# Reading a passivation layer from the yield stress of a copper film

A (111)-textured Cu film of thickness $h=$ 100 nm lies on Si, bare or capped by SiN of thickness $t$. The stresses below are made up for this exercise and rounded to whole MPa. Their errors are independent, with standard uncertainty $u=$ 2 MPa, rounding included.

| Film | Cap thickness (nm) | Stress (MPa) |
|---|---:|---:|
| bare, $\sigma_0$ | none | 439 |
| capped, $\sigma_1$ | 50 | 991 |
| capped, $\sigma_2$ | 100 | 1037 |
| capped, $\sigma_3$ | 200 | 1085 |

The task is to find the shear modulus $\mu_p$ of the cap and two cutoff constants, $k_s$ for the substrate interface and $k_p$ for the cap interface.

## 1. Build the model

Each stress is taken as the equal-biaxial tension at which a threading dislocation just moves. Lattice friction, obstacles and surface-step energy are set to zero. Let $\phi$ be the angle between the film normal and the slip-plane normal, and $\lambda$ the angle between the film normal and the Burgers vector, both acute. The resolved shear stress has magnitude $\sigma\cos\phi\cos\lambda$.

**Predict:** what work does the stress do when the thread advances by unit distance?

The thread has length $h/\sin\phi$ in its slip plane, so the work is

$$\frac{\sigma b h\cos\phi\cos\lambda}{\sin\phi}.$$

The advance leaves unit length of dislocation at the substrate interface and, if there is a cap, another unit length at the cap interface. For an edge dislocation in a uniform isotropic solid, half the work of slipping by $b$ against its own shear stress $\mu b/[2\pi(1-\nu)x]$, integrated from $x=b/k$ to $d$, gives

$$W=\frac{\mu b^2}{4\pi(1-\nu)}\ln\frac{kd}{b}.$$

The model gives each interface line this edge energy. It replaces $\mu$ by the harmonic mean $2\mu_f\mu_i/(\mu_f+\mu_i)$ of the moduli on the two sides, and uses the film's Poisson ratio $\nu$. The length $d$ is $h$ for the substrate line and $t$ for the cap line. Equating work and energy gives the Nix channelling stress:

$$\sigma=\frac{\sin\phi}{\cos\phi\cos\lambda}\,\frac{b}{2\pi(1-\nu)h}\left[\frac{\mu_f\mu_s}{\mu_f+\mu_s}\ln\frac{k_sh}{b}+\frac{\mu_f\mu_p}{\mu_f+\mu_p}\ln\frac{k_pt}{b}\right].$$

The bare film has the first term alone.

## 2. Fix what is known

For slip on $(\bar111)$ along $[110]$ in a film with normal $[111]$, $\cos\phi=1/3$ and $\cos\lambda=\sqrt{2/3}$. The orientation factor is therefore $2\sqrt3$.

Isotropic moduli are formed by the Voigt average,

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \kappa=\frac{C_{11}+2C_{12}}3,\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)}.$$

The compiled elastic constants are those listed by Blaschke for Cu and by Oses 2018 for Si. They give $\mu_f=$ 54.8 GPa, $\nu=$ 0.323 and $\mu_s=$ 68.0 GPa. The Burgers vector has an assumed length $b=$ 0.256 nm. Define

$$B=\frac{2\sqrt3\,b}{2\pi(1-\nu)h},\qquad q_s=B\frac{\mu_f\mu_s}{\mu_f+\mu_s},\qquad q=B\frac{\mu_f\mu_p}{\mu_f+\mu_p}.$$

Here $q_s=$ 63.3 MPa is known, while $q$ contains the unknown $\mu_p$.

## 3. Start with the bare film

**Predict:** which unknown does $\sigma_0$ determine?

It determines $k_s$, because $\sigma_0=q_s\ln(k_sh/b)$:

$$k_s=\frac bh e^{\sigma_0/q_s}.$$

The result is $k_s=$ 2.62.

## 4. Separate the two cap parameters

**Predict:** would the bare film and the film with the 50 nm cap suffice?

They would not. Their difference is one number, $q\ln(k_pt_1/b)$. For every trial $\mu_p>0$, some $k_p>0$ reproduces it. A change of cap thickness removes this freedom, since

$$\sigma=\sigma_0+q\ln\frac{k_pt}{b}$$

is a straight line in $\ln t$ with slope $q$.

The cap thickness doubles from each capped film to the next. Measured from $\ln t_2$, the abscissae are $-\ln2$, $0$ and $\ln2$. The least-squares line through the three capped films has

$$\bar\sigma=\frac{\sigma_1+\sigma_2+\sigma_3}{3},\qquad q=\frac{\sigma_3-\sigma_1}{2\ln2},$$

where $\bar\sigma$ is its value at $t_2$. The slope is $q=$ 67.8 MPa.

The model can be checked before it is inverted. A straight line requires $\sigma_1-2\sigma_2+\sigma_3=0$. The data give 2.0 MPa, with standard uncertainty $\sqrt6\,u=$ 4.9 MPa, so the departure from zero lies within one standard uncertainty.

Now put $M=q/B$ and $P=\bar\sigma-\sigma_0$. Solving $M=\mu_f\mu_p/(\mu_f+\mu_p)$ and $P=q\ln(k_pt_2/b)$ yields

$$\mu_p=\frac{\mu_fM}{\mu_f-M},\qquad k_p=\frac b{t_2}e^{P/q}.$$

A positive $\mu_p$ requires $0<M<\mu_f$, which holds here with $M=$ 32.5 GPa. The inferred values are $\mu_p=$ 79.8 GPa and $k_p=$ 17.5. They belong to this model and these made-up data.

## 5. Carry the errors through

**Predict:** which cutoff is known better, $k_s$ or $k_p$?

Carry the stress errors to first order, with $h$, $t$, $b$ and the elastic constants of Cu and Si held fixed. For the bare film,

$$u(\ln k_s)=\frac u{q_s}.$$

For the capped films, the fit gives

$$u(q)=\frac{u}{\sqrt2\ln2},\qquad u(P)=u\sqrt{\frac13+1}=\frac{2u}{\sqrt3}.$$

The errors of $P$ and $q$ are uncorrelated: $\bar\sigma$ weights the three capped stresses equally, the weights in $q$ sum to zero, and $\sigma_0$ does not enter $q$. Differentiating the inversion formulas gives

$$u(\mu_p)=\left(\frac{\mu_f}{\mu_f-M}\right)^2\frac{u(q)}B,$$

$$u(\ln k_p)=\frac uq\sqrt{\frac43+\frac{(P/q)^2}{2(\ln2)^2}}.$$

| Parameter | Inferred value | Standard uncertainty |
|---|---:|---:|
| $\ln k_s$ | 0.963 | 0.032 |
| $\mu_p$ (GPa) | 79.8 | 5.9 |
| $\ln k_p$ | 2.86 | 0.27 |

The substrate cutoff is known better. Its logarithm is found by dividing $\sigma_0$ by $q_s$, which is calculated from fixed constants, whereas the slope $q$ for the cap is itself measured. One standard uncertainty in $\ln k_p$ spans $k_p$ from 13.4 to 22.9.

**Predict:** if an error makes $q$ too large, which way do $\mu_p$ and $k_p$ move?

At fixed $P$, $\mu_p$ rises and $k_p$ falls. To first order their correlation coefficient is

$$r=-\frac{P\,u(q)}{q^2\,u(\ln k_p)},$$

which equals −0.992. The two uncertainties must therefore be used together with this correlation.

Cap thickness $t$ is varied in the figure, which extends the fitted line formally down to the bare-film stress $\sigma_0$, with $h=$ 100 nm, $\sigma_0$ and $\bar\sigma$ held fixed. The lines with slopes $q$ and $q\pm u(q)$ lie close together at the three measured stresses but meet $\sigma_0$ at clearly different thicknesses $t=b/k_p$. The steeper line meets it at a larger $t$, hence at a smaller $k_p$.

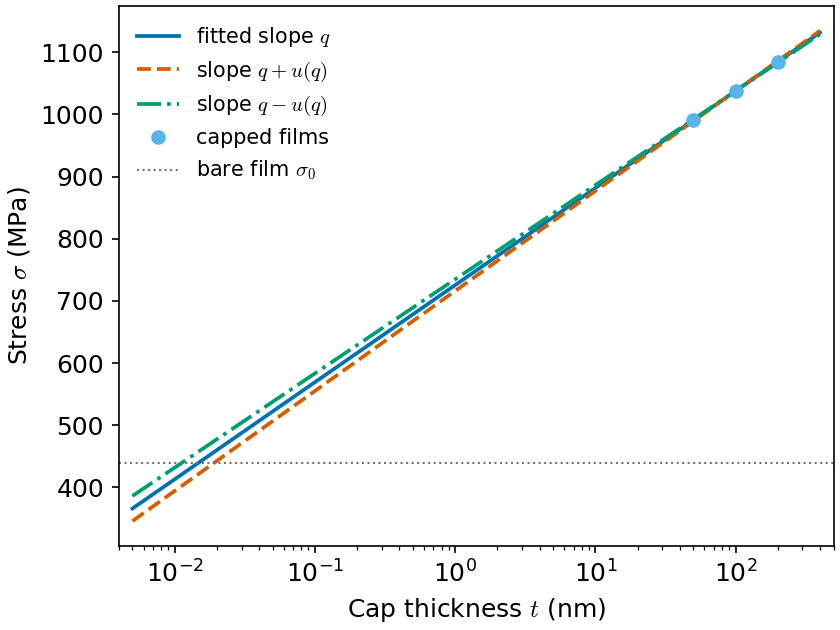

## 6. Return to the thinnest cap

**Predict:** does the uncertainty of $k_p$ spoil the stress assigned to the 50 nm cap?

Write that contribution in terms of the fitted quantities:

$$\Delta\sigma_1=q\ln\frac{k_pt_1}{b}=P-q\ln2.$$

Since $P$ and $q$ have uncorrelated errors,

$$u(\Delta\sigma_1)=u\sqrt{\frac43+\frac12}=u\sqrt{\frac{11}{6}}.$$

The cap contributes 552 MPa, with standard uncertainty 2.7 MPa. This exceeds the whole stress of the bare film. The correlated errors of $\mu_p$ and $k_p$ largely cancel in this sum: its relative uncertainty is 0.49 percent, against 7.4 percent for $\mu_p$.